# Recursion coefficients from the singularities of a density of states

## 1. Premises and conventions

Let $H$ be a bounded Hermitian Hamiltonian and $|0\rangle$ a normalised orbital whose local density of states is an integrable function $w$, with no discrete levels. Energies are scaled as $x=(E-E_c)/W$, where $E_c$ is the centre and $W$ the half-width of the spectrum. The outer band edges then lie at $x=\pm1$, and $H$ denotes the scaled Hamiltonian.

The recursion (Lanczos) method builds orthonormal states $|n\rangle$ by

$$H|n\rangle=b_n|n-1\rangle+a_n|n\rangle+b_{n+1}|n+1\rangle, \tag{1}$$

with $b_0=0$ and $b_n>0$ for $n\ge1$. This maps the lattice onto a semi-infinite chain with site energies $a_n$ and hoppings $b_n$. Eliminating the sites one at a time gives the local Green's function as a continued fraction:

$$G(z)=\int_{-1}^{1}\frac{w(x)\,dx}{z-x}=\cfrac{1}{z-a_0-\cfrac{b_1^2}{z-a_1-\cfrac{b_2^2}{z-a_2-\cdots}}}.$$

The tail of this fraction is set by $a_n$ and $b_n^2$ at large $n$, which we now derive from $w$.

By (1), $|n\rangle$ is proportional to $Q_n(H)|0\rangle$, where $Q_n$ is a polynomial of degree $n$ with leading coefficient 1. Because the states are orthogonal, the $Q_n$ are orthogonal with weight $w$, and (1) becomes

$$Q_{n+1}=(x-a_n)Q_n-b_n^2Q_{n-1}. \tag{2}$$

Define $h_n=\int Q_n^2\,w\,dx$. Multiplying (2) by $Q_{n-1}w$ and integrating gives

$$b_n^2=h_n/h_{n-1}. \tag{3}$$

Next write $Q_n=x^n+c_nx^{n-1}+d_nx^{n-2}+\cdots$. The coefficients of $x^n$ and $x^{n-1}$ in (2) give

$$a_n=c_n-c_{n+1},\qquad b_n^2=d_n-d_{n+1}-a_nc_n. \tag{4}$$

Two coefficients of each polynomial therefore determine the chain. A constant factor in $w$ changes none of the $Q_n$, so normalisation factors are dropped. The formulas below are stated for $n\ge2$.

## 2. Band edges give $1/n^2$ tails

Take a single band with

$$w(x)=(1-x)^p(1+x)^q,\qquad p,q>-1,$$

so that $p$ is the exponent of the upper edge and $q$ that of the lower edge. Put $s=p+q$ and $D=q-p$, and define the operator

$$Ly=\frac1w\frac{d}{dx}\left[(1-x^2)\,w\,\frac{dy}{dx}\right]=(1-x^2)y''+[D-(s+2)x]\,y'.$$

It acts on a power as

$$Lx^k=-k(k+s+1)x^k+Dk\,x^{k-1}+k(k-1)x^{k-2},$$

so it does not raise the degree of a polynomial. The product $(1-x^2)w$ vanishes at both edges. Two integrations by parts then give, for any polynomial $r$ of degree below $n$,

$$\int r\,(LQ_n)\,w\,dx=\int (Lr)\,Q_n\,w\,dx=0.$$

Hence $LQ_n$ is a multiple of $Q_n$, and the leading power fixes the factor: $LQ_n=-n(n+s+1)Q_n$. Matching the coefficients of $x^{n-1}$ and $x^{n-2}$ in this equation gives

$$c_n=-\frac{Dn}{2n+s},\qquad d_n=-\frac{(n-1)(n+Dc_n)}{2(2n+s-1)}. \tag{5}$$

Insert (5) into (4) and abbreviate $N=2n+s$. Over common denominators,

$$a_n=\frac{q^2-p^2}{N(N+2)},\qquad b_n^2=\frac{(N^2-s^2)(N^2-D^2)}{4N^2(N^2-1)}. \tag{6}$$

For large $N$ the second fraction is $\tfrac14[1+(1-s^2-D^2)/N^2+O(N^{-4})]$. Since $s^2+D^2=2p^2+2q^2$,

$$\boxed{a_n=\frac{q^2-p^2}{4n^2}+O(n^{-3}),\qquad b_n^2=\frac14+\frac{1-2p^2-2q^2}{16n^2}+O(n^{-3}).} \tag{7}$$

In energy units the site energies tend to the band centre and the hoppings to $W/2$. The edge exponents appear in the approach to these limits, which carries no oscillation.

## 3. An interior singularity gives damped oscillations

### Response to a change of the density of states

Replace $w$ by $we^{f}$, where $f(x)$ is proportional to a small parameter. Let $\delta$ denote the change to first order in that parameter at fixed $n$, and define

$$f_{mn}=\frac{1}{\sqrt{h_mh_n}}\int f\,Q_mQ_n\,w\,dx.$$

The leading coefficient of $Q_n$ stays 1, so $\delta Q_n=\delta c_n\,x^{n-1}+\cdots$ has degree below $n$ and is orthogonal to $Q_n$. The change of $h_n$ thus comes from the weight: $\delta h_n=h_nf_{nn}$.

Varying the condition $\int Q_nQ_{n-1}w\,dx=0$ gives $h_{n-1}\,\delta c_n+\sqrt{h_nh_{n-1}}\,f_{n,n-1}=0$, that is, $\delta c_n=-b_nf_{n,n-1}$. Equations (3) and (4) now give

$$\delta b_n^2=b_n^2\,(f_{nn}-f_{n-1,n-1}),\qquad \delta a_n=b_{n+1}f_{n+1,n}-b_nf_{n,n-1}. \tag{8}$$

As the reference band take $p=q=-\tfrac12$, for which (6) gives $a_n=0$ and $b_n=\tfrac12$. With $x=\cos\varphi$, the normalised weight is $d\varphi/\pi$ on $0<\varphi<\pi$. The functions $\sqrt2\cos n\varphi$ with $n\ge1$ are polynomials of degree $n$ in $x$ and are orthonormal with this weight, so they equal $Q_n/\sqrt{h_n}$. Introduce the Fourier coefficients

$$F_k=\frac1\pi\int_0^\pi f(\cos\varphi)\cos k\varphi\,d\varphi.$$

The product rule for cosines gives $f_{nn}=F_0+F_{2n}$ and $f_{n,n-1}=F_1+F_{2n-1}$, and (8) becomes

$$\delta b_n^2=\tfrac14(F_{2n}-F_{2n-2}),\qquad \delta a_n=\tfrac12(F_{2n+1}-F_{2n-1}). \tag{9}$$

Site $n$ of the chain therefore responds to the harmonics near $2n$ of the change in $\ln w$. If $f$ is analytic on $[-1,1]$, its Fourier coefficients decay exponentially, and so do the changes (9).

### A power law inside the band

Now multiply the reference weight by $|x-\cos\theta|^\gamma$ with $0<\theta<\pi$, so that $f=\gamma\ln|\cos\varphi-\cos\theta|$. Factor the difference of cosines into two sines and apply the Fourier series $\ln|2\sin(u/2)|=-\sum_{k\ge1}\cos(ku)/k$ to each:

$$\ln|\cos\varphi-\cos\theta|=-\ln2-2\sum_{k\ge1}\frac{\cos k\varphi\,\cos k\theta}{k}.$$

Thus $F_k=-\gamma\cos(k\theta)/k$ for $k\ge1$, and (9) gives

$$\delta b_n^2=\frac\gamma4\left[\frac{\cos(2n-2)\theta}{2n-2}-\frac{\cos2n\theta}{2n}\right],\qquad \delta a_n=\frac\gamma2\left[\frac{\cos(2n-1)\theta}{2n-1}-\frac{\cos(2n+1)\theta}{2n+1}\right].$$

Replacing each denominator by $2n$ changes these expressions by $O(n^{-2})$. The differences of cosines then combine into

$$\boxed{\delta a_n=\frac{\gamma\sin\theta}{2n}\sin2n\theta+O(n^{-2}),\qquad \delta b_n^2=\frac{\gamma\sin\theta}{4n}\sin(2n-1)\theta+O(n^{-2}).} \tag{10}$$

The position of the singularity sets the phase advance per site, $2\theta$. The exponent sets the amplitude, with opposite signs for a zero ($\gamma>0$) and a peak ($\gamma<0$). The $1/n$ envelope decays more slowly than the edge terms in (7).

## 4. A singularity of any strength at the band centre

At $\theta=\pi/2$ the restriction to first order can be removed. Take

$$w(x)=|x|^\gamma(1-x^2)^p,\qquad \gamma,p>-1.$$

This weight is even, so $Q_n$ has the parity of $n$. Then $c_n=0$ and $a_n=0$, and (4) reduces to $b_n^2=d_n-d_{n+1}$.

Substitute $y=2x^2-1$. On $0<x<1$,

$$w\,dx\propto(1-y)^p(1+y)^{(\gamma-1)/2}\,dy,$$

which is the weight of Section 2. Call its polynomials $J_m^{(p,q)}(y)$. Then $Q_{2m}=2^{-m}J_m^{(p,q)}(2x^2-1)$ with $q=(\gamma-1)/2$. An odd polynomial carries a factor $x$, which adds $x^2$ to the weight. Hence $Q_{2m+1}=2^{-m}x\,J_m^{(p,q)}(2x^2-1)$ with $q=(\gamma+1)/2$.

In both cases, expanding the two highest powers of $2x^2-1$ and taking the subleading coefficient of $J_m$ from (5) gives $d_n=-m(m+q)/(2m+p+q)$. With $K=2n+2p+\gamma$, this reads

$$d_n=-\frac{n(n+\gamma-1)}{2(K-1)}\quad(n\text{ even}),\qquad d_n=-\frac{(n-1)(n+\gamma)}{2(K-1)}\quad(n\text{ odd}).$$

The difference $d_n-d_{n+1}$ is $n(n+2p)/(K^2-1)$ for even $n$ and $(n+\gamma)(n+\gamma+2p)/(K^2-1)$ for odd $n$. The two cases combine into

$$\boxed{b_n^2=\frac{[K-(-1)^n\gamma]^2-4p^2}{4(K^2-1)}=\frac14-(-1)^n\frac{\gamma}{4n}+O(n^{-2}).} \tag{11}$$

At $\theta=\pi/2$ we have $\sin(2n-1)\theta=-(-1)^n$, so the $1/n$ term agrees with (10). Here it holds for every $\gamma>-1$ and is independent of the edge exponent.

## 5. A gap gives undamped oscillations

Suppose that $w$ is supported on two or more separate intervals. These intervals form the spectrum of the chain. The coefficients $a_n$ and $b_n$ are bounded, because they are matrix elements of a bounded operator.

Assume that they converge to limits $a$ and $b$. The chain then differs from a uniform chain by a tridiagonal matrix whose entries tend to zero, which is a compact operator. By Weyl's theorem, a compact Hermitian perturbation leaves the essential spectrum unchanged. The bands would therefore be those of the uniform chain, the single interval $[a-2b,a+2b]$, in contradiction with the gap. At least one of the two sequences must keep oscillating without decay.

For an explicit case, take the chain of Section 4 and add $\Delta\Sigma$, where $\Delta>0$ and $\Sigma|n\rangle=(-1)^n|n\rangle$. Since $H$ connects even sites to odd sites, $\Sigma H=-H\Sigma$, and

$$(H+\Delta\Sigma)^2=H^2+\Delta^2.$$

The operator $\Sigma$ couples each energy $x$ to $-x$, and the pair moves to $\pm\sqrt{x^2+\Delta^2}$. Rescaling the outer edges to $\pm1$ leaves a gap $(-g,g)$ with $g=\Delta/\sqrt{1+\Delta^2}$, and

$$a_n=(-1)^ng.$$

The oscillation is undamped, and its amplitude equals half the gap.

## 6. Numerical illustration: graphene

### The model and its singularities

We model graphene as a honeycomb lattice with one orbital per site, zero site energy and an assumed nearest-neighbour hopping $t$ = 3 eV. All results below belong to this model. With Bloch phases $k_1,k_2$ along the two primitive vectors,

$$E=\pm t\,\bigl|1+e^{ik_1}+e^{ik_2}\bigr|,$$

so $W=3t$ = 9 eV. All sites are equivalent, so $w$ is the density of states per site. It is proportional to the rate at which the area enclosed by an energy contour changes with energy. Expand $E^2/t^2$ to second order in displacements $u,v$ of the two phases:

- **Near $(0,0)$** it is $9-u^2-v^2-(u-v)^2$. The enclosed area grows linearly with the distance from the band edge, so $w$ has a step there and $p=q=0$.
- **Near the Dirac points $\pm(2\pi/3,-2\pi/3)$** it is $u^2+v^2-uv$. The area grows as $E^2$, so $w\propto|x|$, which means $\gamma=1$ at $\theta=\pi/2$.
- **Near $(\pi,0)$, $(0,\pi)$ and $(\pi,\pi)$** it is $1+2u(u-v)$, $1+2v(v-u)$ and $1+2uv$, respectively. The hyperbolic contours of these saddles give logarithmic van Hove peaks at $|E|=t$, or $x=\pm\tfrac13$.

The cone weight $w=|x|$ keeps the step edges and the Dirac zero and omits the peaks. For it, (11) gives

$$b_n^2=\frac{n+1}{4n}\quad(n\text{ odd}),\qquad b_n^2=\frac{n}{4(n+1)}\quad(n\text{ even}).$$

To read the exponent from a set of coefficients, define the staggered amplitude

$$A_n=-(-1)^n\,4n\left(b_n^2-\tfrac14\right).$$

By (11), $A_n$ tends to $\gamma$ for the weights of Section 4. For the cone it is 1 at odd $n$ and $n/(n+1)$ at even $n$.

### Coefficients of the lattice

Apply (1) directly to the honeycomb lattice, starting from one site. Each step changes sublattice, so $a_n=0$. Twenty steps reach at most ten cells from the start along each primitive direction, so a patch of $21\times21$ cells gives the first twenty coefficients of the infinite lattice.

| $n$ | $b_n^2$, cone | $b_n^2$, lattice | $A_n$, lattice |
|---|---|---|---|
| 5 | 0.3000 | 0.3259 | 1.519 |
| 6 | 0.2143 | 0.1985 | 1.236 |
| 10 | 0.2273 | 0.2371 | 0.517 |
| 11 | 0.2727 | 0.2649 | 0.656 |
| 14 | 0.2333 | 0.2278 | 1.244 |
| 15 | 0.2667 | 0.2731 | 1.385 |
| 19 | 0.2632 | 0.2585 | 0.646 |
| 20 | 0.2381 | 0.2422 | 0.627 |

Up to $n=20$ the lattice values of $b_n^2$ lie above $\tfrac14$ at odd $n$ and below it at even $n$. This is the sign that (11) gives for a zero at the band centre.

The amplitude $A_n$ swings about 1. Equation (10) was derived for a power law, so for the logarithmic peaks we take over its frequency and compare that with the lattice. The peaks lie at $\theta=\arccos\tfrac13$ and at $\pi-\theta$, which give the same frequency for integer $n$. The factor $(-1)^n$ in $A_n$ turns this frequency into a beat with period

$$\Lambda=\frac{2\pi}{\pi-2\theta},$$

equal to 9.24 sites.

To measure the period, let $r_n$ be the lattice value of $A_n$ minus the cone value. A sinusoid of period $\Lambda$ obeys $r_{n+1}+r_{n-1}=2\cos(2\pi/\Lambda)\,r_n$. A least-squares fit of this relation for $n=11,\dots,19$ gives a period of 9.05 sites. The corresponding peak energy, $W\cos\theta=W\sin(\pi/\Lambda)$, is 3.06 eV, against the saddle energy of 3 eV.

Finally, averaging $A_n$ over the nine sites $n=12,\dots,20$, about one beat period, gives 0.978, against the Dirac exponent $\gamma=1$. The first twenty recursion coefficients of the model thus return both the energy of the van Hove peaks and the exponent of the $|E|$ zero to within a tenth of their values.

A slow swing about $\gamma=1$ sets the lattice amplitudes $A_n$, plotted as points against $n$, apart from those of the cone $w=|x|$, whose two curves are 1 for odd $n$ and $n/(n+1)$ for even $n$. The centre of the swing reflects the Dirac zero, which both densities of states share. Its period, close to $\Lambda$ = 9.24 sites, reflects the van Hove peaks, which the cone omits.

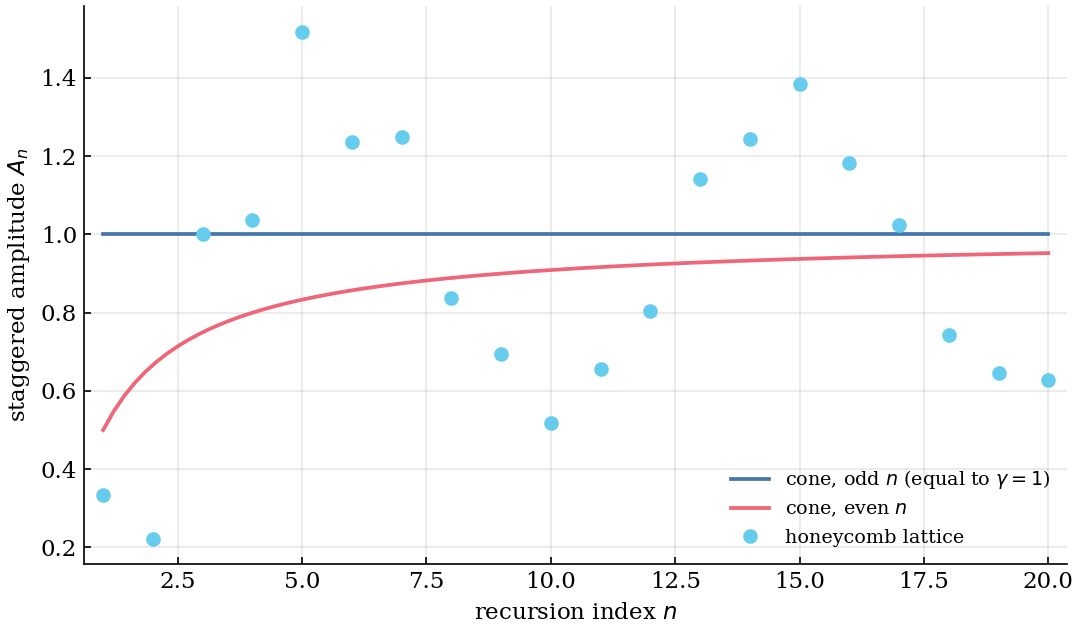

